\section*{Trigonometric or hyperbolic: a double-gate body with a reverse-biased back gate}

\subsection*{Problem}

An undoped silicon body of thickness $t=20$~nm at $T=400$~K fills $0\le x\le t$. The front gate (index 1, on the side $x=0$) is at $V_1=0.6$~V and the back gate (index 2, on the side $x=t$) at $V_2=-0.2$~V. The relative permittivity of the body is $11.7$ (compiled value for silicon at room temperature, Ioffe Institute) and is assumed to hold at $T$. Further assumed parameters are an intrinsic density $n_i=5.0 \times 10^{12}$~cm$^{-3}$ and two equal oxides of thickness $t_{\mathrm{ox}}=2$~nm and relative permittivity $3.9$. The numerical results belong to this model.

The channel is long, and the potential $\psi$ obeys Poisson's equation in $x$ alone. The space charge consists of classical electrons with the Boltzmann density $n=n_i\exp[q(\psi-V)/kT]$, where $q>0$ is the elementary charge and $k$ is Boltzmann's constant. The electron quasi-Fermi potential $V$ is constant across the body; take $V=0$. Oxides and interfaces carry no charge. Gate voltages are counted so that the field in an oxide vanishes when its gate voltage equals the adjacent surface potential.

\begin{enumerate}
\item[(a)] Derive a criterion that decides the form of the solution from the two surface potentials.
\item[(b)] Find the voltage $V_2^*$ at which the form first changes when the back gate is raised at fixed $V_1$.
\item[(c)] Find the surface potentials and the electron sheet density at the given bias.
\item[(d)] Find the back-gate voltage at which the field at the back surface vanishes, and classify that solution.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Where the constant comes from.}
Let $\varepsilon$ be the permittivity of the body, $u=q(\psi-V)/kT$, and let primes denote $d/dx$. Poisson's equation $\psi''=qn/\varepsilon$ becomes
\begin{equation}\label{eq:poisson}
u''=\frac{e^u}{L^2},\qquad L^2=\frac{\varepsilon kT}{q^2n_i}.
\end{equation}
The combination
\begin{equation}\label{eq:G}
G=u'^2-\frac{2e^u}{L^2}
\end{equation}
has the derivative $2u'(u''-e^u/L^2)=0$. It is therefore a constant, with the dimension of an inverse length squared.

\paragraph{Why the substitution gives a linear equation.}
The positive function $f=e^{-u/2}$ has $f'=-u'f/2$ and $f''=(u'^2-2u'')f/4$. Equations \eqref{eq:poisson} and \eqref{eq:G}, with $e^uf^2=1$, give
\begin{equation}\label{eq:f}
f''=\frac{G}{4}f,\qquad f'^2=\frac{1}{2L^2}+\frac{G}{4}f^2 .
\end{equation}
By the first relation $f$ is trigonometric for $G<0$, linear for $G=0$ and hyperbolic for $G>0$. The second relation fixes its amplitude.

\paragraph{Why two surface values settle the sign.}
By the mean value theorem, $f_2-f_1=t f'(x_0)$ at some interior point $x_0$. Inserting this slope in the second relation of \eqref{eq:f} gives
\begin{equation}\label{eq:D}
D^2-1=\frac{G L^2}{2}f(x_0)^2,\qquad D=\frac{\sqrt2\,L}{t}\,|f_1-f_2| .
\end{equation}
Since $f(x_0)>0$, the numbers $D-1$ and $G$ have the same sign. This proves the criterion in both directions:
\begin{equation}\label{eq:crit}
\begin{aligned}
|f_1-f_2|&<t/(\sqrt2\,L) &&\Longleftrightarrow\quad \text{trigonometric},\\
|f_1-f_2|&=t/(\sqrt2\,L) &&\Longleftrightarrow\quad \text{linear},\\
|f_1-f_2|&>t/(\sqrt2\,L) &&\Longleftrightarrow\quad \text{hyperbolic}.
\end{aligned}
\end{equation}
No oxide parameter enters. With $kT/q=0.03447$~V,
\begin{equation}
L=\left[\frac{(1.036 \times 10^{-10}\ \mathrm{F/m})\,(0.03447\ \mathrm{V})}{0.8011\ \mathrm{C/m^3}}\right]^{1/2}=2111\ \mathrm{nm},
\end{equation}
where the denominator is $qn_i$. The threshold is $t/(\sqrt2\,L)=0.00670$.

\paragraph{Why the hyperbolic solution is a sinh.}
Put $\xi=x/t$ and $s=\sqrt2\,Lf/t$, and let a dot denote $d/d\xi$. Then
\begin{equation}\label{eq:s}
u=u_0-2\ln s,\qquad \dot s^2=1+\frac{Gt^2}{4}s^2,\qquad D=|s_1-s_2|,
\end{equation}
with $u_0=\ln(2L^2/t^2)=10.01$. For $G\ge0$ the slope $\dot s$ cannot vanish, and for $G>0$ the difference $\dot s^2-Gt^2s^2/4=1$ is positive, which excludes a cosh and a pure exponential. With $b=t\sqrt{|G|}/2$ the three forms are
\begin{equation}\label{eq:forms}
s=\frac{\sin(a+b\xi)}{b},\qquad s=s_1+\xi,\qquad s=\frac{\sinh(a+b\xi)}{b}.
\end{equation}
Positivity of $s$ requires $a>0$, $s_1>0$ and, for the sine, $a+b<\pi$. The last two forms have the higher potential at the front; their mirror images follow from $\xi\to1-\xi$.

\paragraph{(b) How the gates enter.}
The oxide capacitance per area is $C_{\mathrm{ox}}=\varepsilon_{\mathrm{ox}}/t_{\mathrm{ox}}=0.01727$~F/m$^2$. Continuity of the displacement gives $C_{\mathrm{ox}}(V_1-\psi_1)=-\varepsilon\psi'(0)$ and $C_{\mathrm{ox}}(V_2-\psi_2)=\varepsilon\psi'(t)$. With $v_j=q(V_j-V)/kT$ and $r=\varepsilon/(C_{\mathrm{ox}}t)$ these read
\begin{equation}\label{eq:bc}
v_1=u_1-r\dot u_1,\qquad v_2=u_2+r\dot u_2,\qquad \dot u=-2\dot s/s .
\end{equation}
Here $r=0.300$, $v_1=17.41$ and $v_2=-5.802$. For the linear solution $s=s^*+\xi$ they become
\begin{equation}\label{eq:lin}
v_1=u_0-2\ln s^*+\frac{2r}{s^*},\qquad
v_2^*=u_0-2\ln(s^*+1)-\frac{2r}{s^*+1}.
\end{equation}
The right side of the first equation falls monotonically from $+\infty$ to $-\infty$, so there is one root, $s^*=0.1606$. The second equation gives $v_2^*=9.197$, that is,
\begin{equation}
V_2^*=\frac{kT}{q}\,v_2^*=0.317\ \mathrm{V}.
\end{equation}

\paragraph{Which side of $V_2^*$ is hyperbolic.}
Compare two solutions with the same $v_1$. By \eqref{eq:bc}, the one with the larger $u_1$ also has the larger initial slope $\dot u_1=(u_1-v_1)/r$. By \eqref{eq:poisson} it has the larger second derivative as long as it lies higher, so its value and slope stay larger across the body. Hence $u_2$, $\dot u_2$ and $v_2$ increase strictly with $u_1$, and two gate voltages admit at most one solution. At the front surface \eqref{eq:G} reads
\begin{equation}\label{eq:Gfront}
Gt^2=\left(\frac{v_1-u_1}{r}\right)^2-\frac{2t^2}{L^2}\,e^{u_1},
\end{equation}
which decreases strictly with $u_1$ for $u_1\le v_1$. The linear solution has $u_1<v_1$ and $G=0$. Lowering $V_2$ from $V_2^*$ lowers $u_1$ and makes $G$ positive; raising it makes $G$ negative as long as $u_1\le v_1$. The given reverse bias lies below $V_2^*$, so its solution is hyperbolic.

\paragraph{(c) Two conditions, one unknown.}
For a trial value $s_1>s^*$, the front condition in \eqref{eq:bc} together with \eqref{eq:s} and \eqref{eq:forms} fixes both constants of the sinh:
\begin{equation}\label{eq:ab}
b=\left[\left(\frac{v_1-u_0+2\ln s_1}{2r}\right)^2-\frac{1}{s_1^2}\right]^{1/2},\qquad a=\mathrm{arsinh}(bs_1).
\end{equation}
The back condition is then one equation for $s_1$:
\begin{equation}\label{eq:back}
v_2=u_0-2\ln\frac{\sinh(a+b)}{b}-2rb\coth(a+b).
\end{equation}
Its numerical root is $s_1=0.2698$, with $a=1.398$, $b=7.042$ and $s_2=\sinh(a+b)/b=328.5$. From $\psi=(kT/q)(u_0-2\ln s)$,
\begin{equation}
\psi_1=0.435\ \mathrm{V},\qquad \psi_2=-0.0544\ \mathrm{V}.
\end{equation}
Thus $f_1=0.00181$ and $f_2=2.20$. Their difference is $D=328$ times the threshold, in agreement with \eqref{eq:crit} and with $G=4b^2/t^2=0.496$~nm$^{-2}>0$.

\paragraph{Where the gate charge ends.}
Since $n=n_ie^{u_0}/s^2$, the electron sheet density is
\begin{equation}\label{eq:N}
N=N_0\int_0^1\frac{d\xi}{s^2}=N_0\,b\,[\coth a-\coth(a+b)],\qquad N_0=\frac{2\varepsilon kT}{q^2t}.
\end{equation}
With $N_0=2.23 \times 10^{11}$~cm$^{-2}$ this gives $N=2.04 \times 10^{11}$~cm$^{-2}$. The front gate carries $C_{\mathrm{ox}}(V_1-\psi_1)/q=1.774 \times 10^{12}$~cm$^{-2}$ and the back gate $C_{\mathrm{ox}}(V_2-\psi_2)/q=-1.569 \times 10^{12}$~cm$^{-2}$. Their sum is $N$, as Gauss's law requires. More than half of the front-gate charge is balanced by the back gate.

\paragraph{A bound on the omitted holes.}
Holes with the same quasi-Fermi potential would have the density $n_ie^{-u}=n_if^2$. On the computed profile $f$ is largest at the back surface, so their sheet density is at most $n_if_2^2t=4.8 \times 10^{7}$~cm$^{-2}$, less than a thousandth of $N$.

\paragraph{(d) A sine need not contain a potential minimum.}
Zero field at the back means $\dot s_2=0$, which by \eqref{eq:s} requires $G<0$. The sine in \eqref{eq:forms} then has $a+b=\pi/2$, so $s_1=(\cos b)/b$ and $s_2=1/b$. The conditions \eqref{eq:bc} become
\begin{equation}\label{eq:zero}
v_1=u_0-2\ln\frac{\cos b}{b}+2rb\tan b,\qquad v_2^{(0)}=u_0+2\ln b .
\end{equation}
The right side of the first equation increases monotonically on $0<b<\pi/2$, and the root is $b=1.355$. Hence $V_2^{(0)}=0.366$~V and $D=(1-\cos b)/b=0.580<1$, as \eqref{eq:crit} demands.

For $V_2^*<V_2<V_2^{(0)}$ the comparison in (b) gives $G<0$ and $\dot u_2<0$. Because $u''>0$, the slope is then negative throughout the body. In this interval, $0.049$~V wide, the solution is trigonometric although the potential falls monotonically from front to back.

Inserting the constants found in (b), (c) and (d) into the three forms \eqref{eq:forms} gives the profiles $\psi=(kT/q)(u_0-2\ln s)$ plotted in the figure, all at $V_1=0.6$~V. At the given bias $V_2=-0.2$~V the hyperbolic solution falls almost along a straight line, whereas the solution at $V_2^*=0.317$~V, which is linear in $s$, has a curved potential that still falls at the back surface. The trigonometric solution at $V_2^{(0)}=0.366$~V reaches that surface with zero slope.

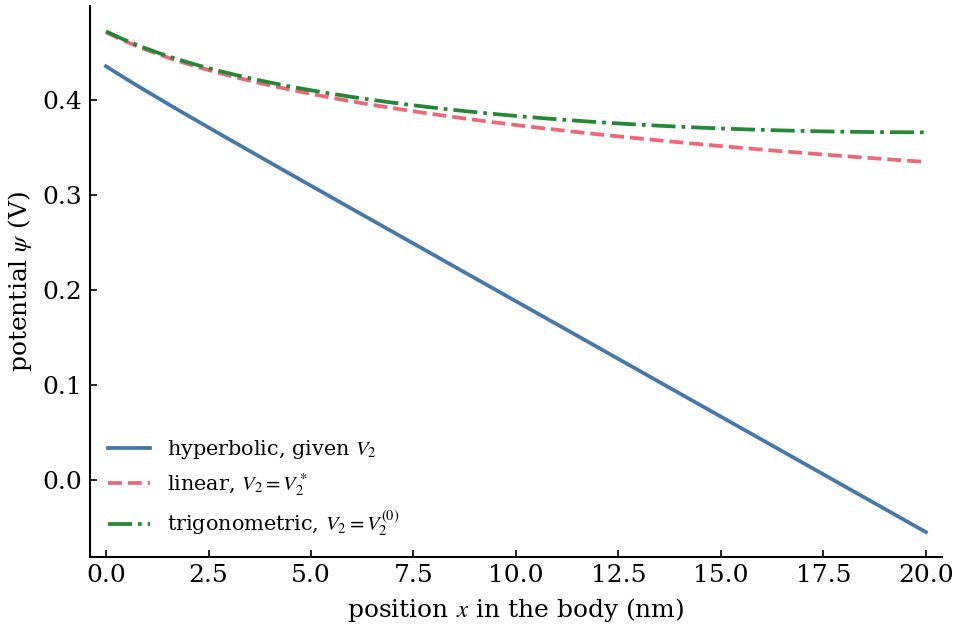

\paragraph{The three solutions at $V_1=0.6$~V.}
\begin{center}
\begin{tabular}{lccccc}
form & $V_2$ (V) & $\psi_1$ (V) & $\psi_2$ (V) & $D$ & $G$ (nm$^{-2}$)\\
\hline
hyperbolic & $-0.200$ & $0.435$ & $-0.054$ & $328$ & $0.496$\\
linear & $0.317$ & $0.471$ & $0.335$ & $1$ & $0$\\
trigonometric & $0.366$ & $0.472$ & $0.366$ & $0.580$ & $-0.0184$
\end{tabular}
\end{center}